\section{Model of the slab}

A model InGaAs slab fills $0<x<L$, with $L=1000$ nm. Heat is carried along $x$ by walkers of speed $v$, which choose either direction with probability $1/2$ at the start of each flight. The flight lengths $s$ follow a truncated L\'evy law with $1<\beta<2$:
\begin{equation}
p(s)=\beta s_0^{\beta}s^{-\beta-1},\qquad s_0<s<\ell_c .
\end{equation}
The remaining probability $(s_0/\ell_c)^\beta$ sits at the single length $\beta\ell_c/(\beta-1)$. The slab satisfies $L<\ell_c$, and results are to leading order in $s_0/L$.

Each reservoir absorbs the walkers that reach it and emits like a half-space at uniform temperature, $T_h$ for $x<0$ and $T_c$ for $x>L$. The profile is continuous at the faces, and $\Delta T=T_h-T_c>0$.

Let $q(y)$ be the energy per volume and time that starts flights at $y$, and let $\Psi(s)$ be the probability that a flight exceeds $s$. The flux towards $+x$ is
\begin{equation}
J(x)=\tfrac12\int_{-\infty}^{x}\Psi(x-y)q(y)\,dy-\tfrac12\int_x^\infty\Psi(y-x)q(y)\,dy .
\end{equation}
With $\chi(s)=\int_s^\infty\Psi(s')\,ds'$, integration by parts gives $J=-\frac12\int_0^L\chi(|x-y|)q'(y)\,dy$. For $s_0<s<\ell_c$ the flight law gives $\chi=s_0^\beta s^{1-\beta}/(\beta-1)$. The mean flight length is $\bar s=\beta s_0/(\beta-1)$, so the energy density is $cT=q\bar s/v$, where $c$ is the walkers' heat capacity per volume and $T$ is counted from a reference temperature. Hence
\begin{equation}
J(x)=-K\int_0^L|x-y|^{1-\beta}T'(y)\,dy,\qquad K=\frac{c\,v\,s_0^{\beta-1}}{2\beta}. \label{flux}
\end{equation}

\section{Wrong attempt: the infinite-line operator}

\textbf{This attempt is wrong.} It sets $c\,\partial_tT=-\partial_xJ$ to zero, using the fractional Laplacian of the infinite line:
\begin{equation}
0=K\beta(\beta-1)\,\mathrm{PV}\!\int_{-\infty}^{\infty}\frac{T(y)-T(x)}{|x-y|^{1+\beta}}\,dy
\qquad\textbf{(wrong)} \label{bad}
\end{equation}
Here PV is the principal value at $y=x$. For $T=T_h-\Delta T\,x/L$ the contributions of $y=x+s$ and $y=x-s$ cancel, and both face temperatures fit. Putting this profile into \eqref{flux} at the hot face gives
\begin{equation}
J_{\rm wrong}=\frac{K\,\Delta T}{2-\beta}\,L^{1-\beta}\qquad\textbf{(wrong)}
\end{equation}

\section{The symptom}

At a general plane, the same linear profile gives
\begin{equation}
J(x)=\frac{K\,\Delta T}{(2-\beta)L}\left[x^{2-\beta}+(L-x)^{2-\beta}\right].
\end{equation}
The flux at the centre is $2^{\beta-1}$ times the flux at a face. A steady state without heat sources needs a uniform flux, so the linear profile is not steady.

\section{The faulty line}

The fault is \eqref{bad}. Its integral continues the linear profile outside the slab, hotter than $T_h$ on the left and colder than $T_c$ on the right. Differentiating \eqref{flux} and integrating by parts over the slab instead gives
\begin{equation}
0=\mathrm{PV}\!\int_0^L\frac{T(y)-T(x)}{|x-y|^{1+\beta}}\,dy
+\frac{T_h-T(x)}{\beta x^\beta}+\frac{T_c-T(x)}{\beta(L-x)^\beta}.
\end{equation}
The last two terms are the missing boundary terms. They carry the exchange with reservoirs held at $T_h$ and $T_c$.

\section{Mended derivation}

The mended equation states that $J$ in \eqref{flux} is uniform. Try
\begin{equation}
T'(x)=-A\,[x(L-x)]^{\beta/2-1}.
\end{equation}
To evaluate the flux, take $F(z)=z^{\beta/2-1}(z-L)^{\beta/2-1}(z-x)^{1-\beta}$ with principal branches. Its exponents sum to $-1$, so the cut is $[0,L]$ and $zF\to1$ at infinity. An anticlockwise contour around the cut therefore gives $2\pi i$. On both sides of $y=x$, the value of $F$ below the cut minus that above it is $2i\sin(\pi\beta/2)\,|F|$. The end and interior singularities are integrable, so
\begin{equation}
\int_0^L|x-y|^{1-\beta}[y(L-y)]^{\beta/2-1}dy=\frac{\pi}{\sin(\pi\beta/2)},
\end{equation}
independent of $x$. The temperature drop fixes $A=\Delta T\,L^{1-\beta}/B(\beta/2,\beta/2)$, with $B$ the beta function. Thus
\begin{equation}
J=\frac{\pi K\,\Delta T}{\sin(\pi\beta/2)\,B(\beta/2,\beta/2)}\,L^{1-\beta}.
\end{equation}
The slope diverges at both faces, and the apparent conductivity $JL/\Delta T$ grows as $L^{2-\beta}$.

\section{Size of the error in the slab}

The model takes the assumed values $\beta=1.7$, $s_0=1$ nm, $\ell_c=2000$ nm, $v=2000$ m/s and $c=10^{5}$ J/(m$^3$\,K). The applied difference is $\Delta T=10$ K.

\begin{center}
\begin{tabular}{lll}
Quantity & Wrong & Mended\\
\hline
Hot-face flux (W/m$^2$) & 1.56 × 10⁷ & 2.37 × 10⁷\\
$T_h-T$ at $x=L/10$ (K) & 1.00 & 1.23
\end{tabular}
\end{center}

The wrong hot-face flux is too low by 34.4 percent. The symptom is equally plain: the linear profile's central flux is 1.62 times its face flux. The ratio
\begin{equation}
\frac{J_{\rm wrong}}{J}=\frac{\sin(\pi\beta/2)\,B(\beta/2,\beta/2)}{\pi(2-\beta)}
\end{equation}
does not contain $L$. Both fluxes therefore scale as $L^{1-\beta}$, so the thickness exponent alone does not reveal the error in the prefactor; comparing the linear profile's computed flux at a face and at the centre exposes it.

The plot below shows the linear profile's flux at a face and at the centre, each divided by the mended flux, against $\beta$; these ratios depend on no other parameter. As $\beta$ grows, the face flux falls further below the mended value, while the central flux stays slightly above it.

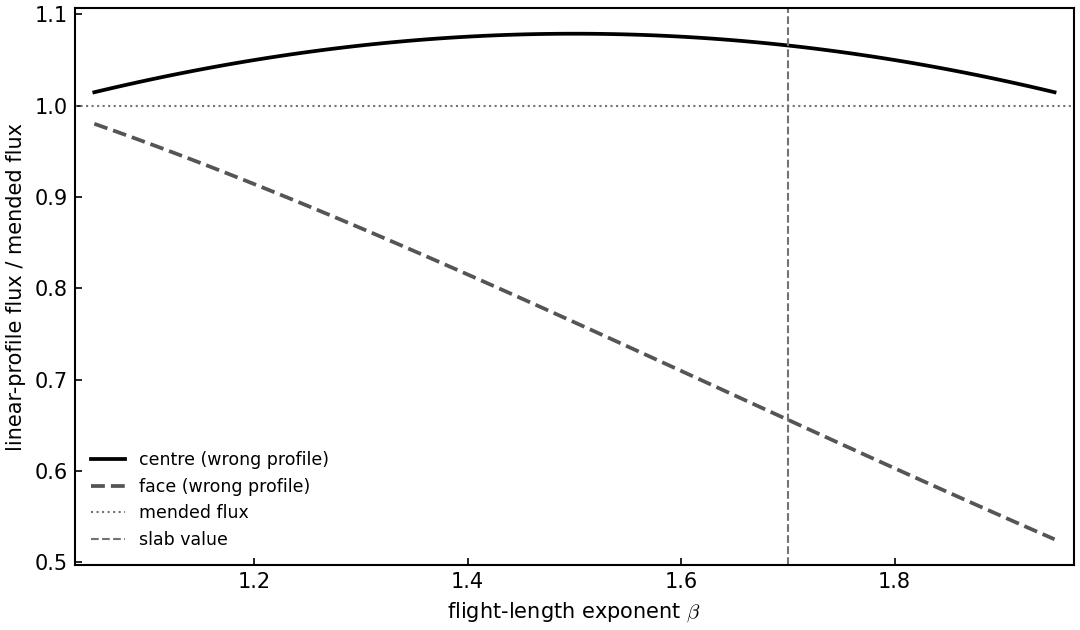

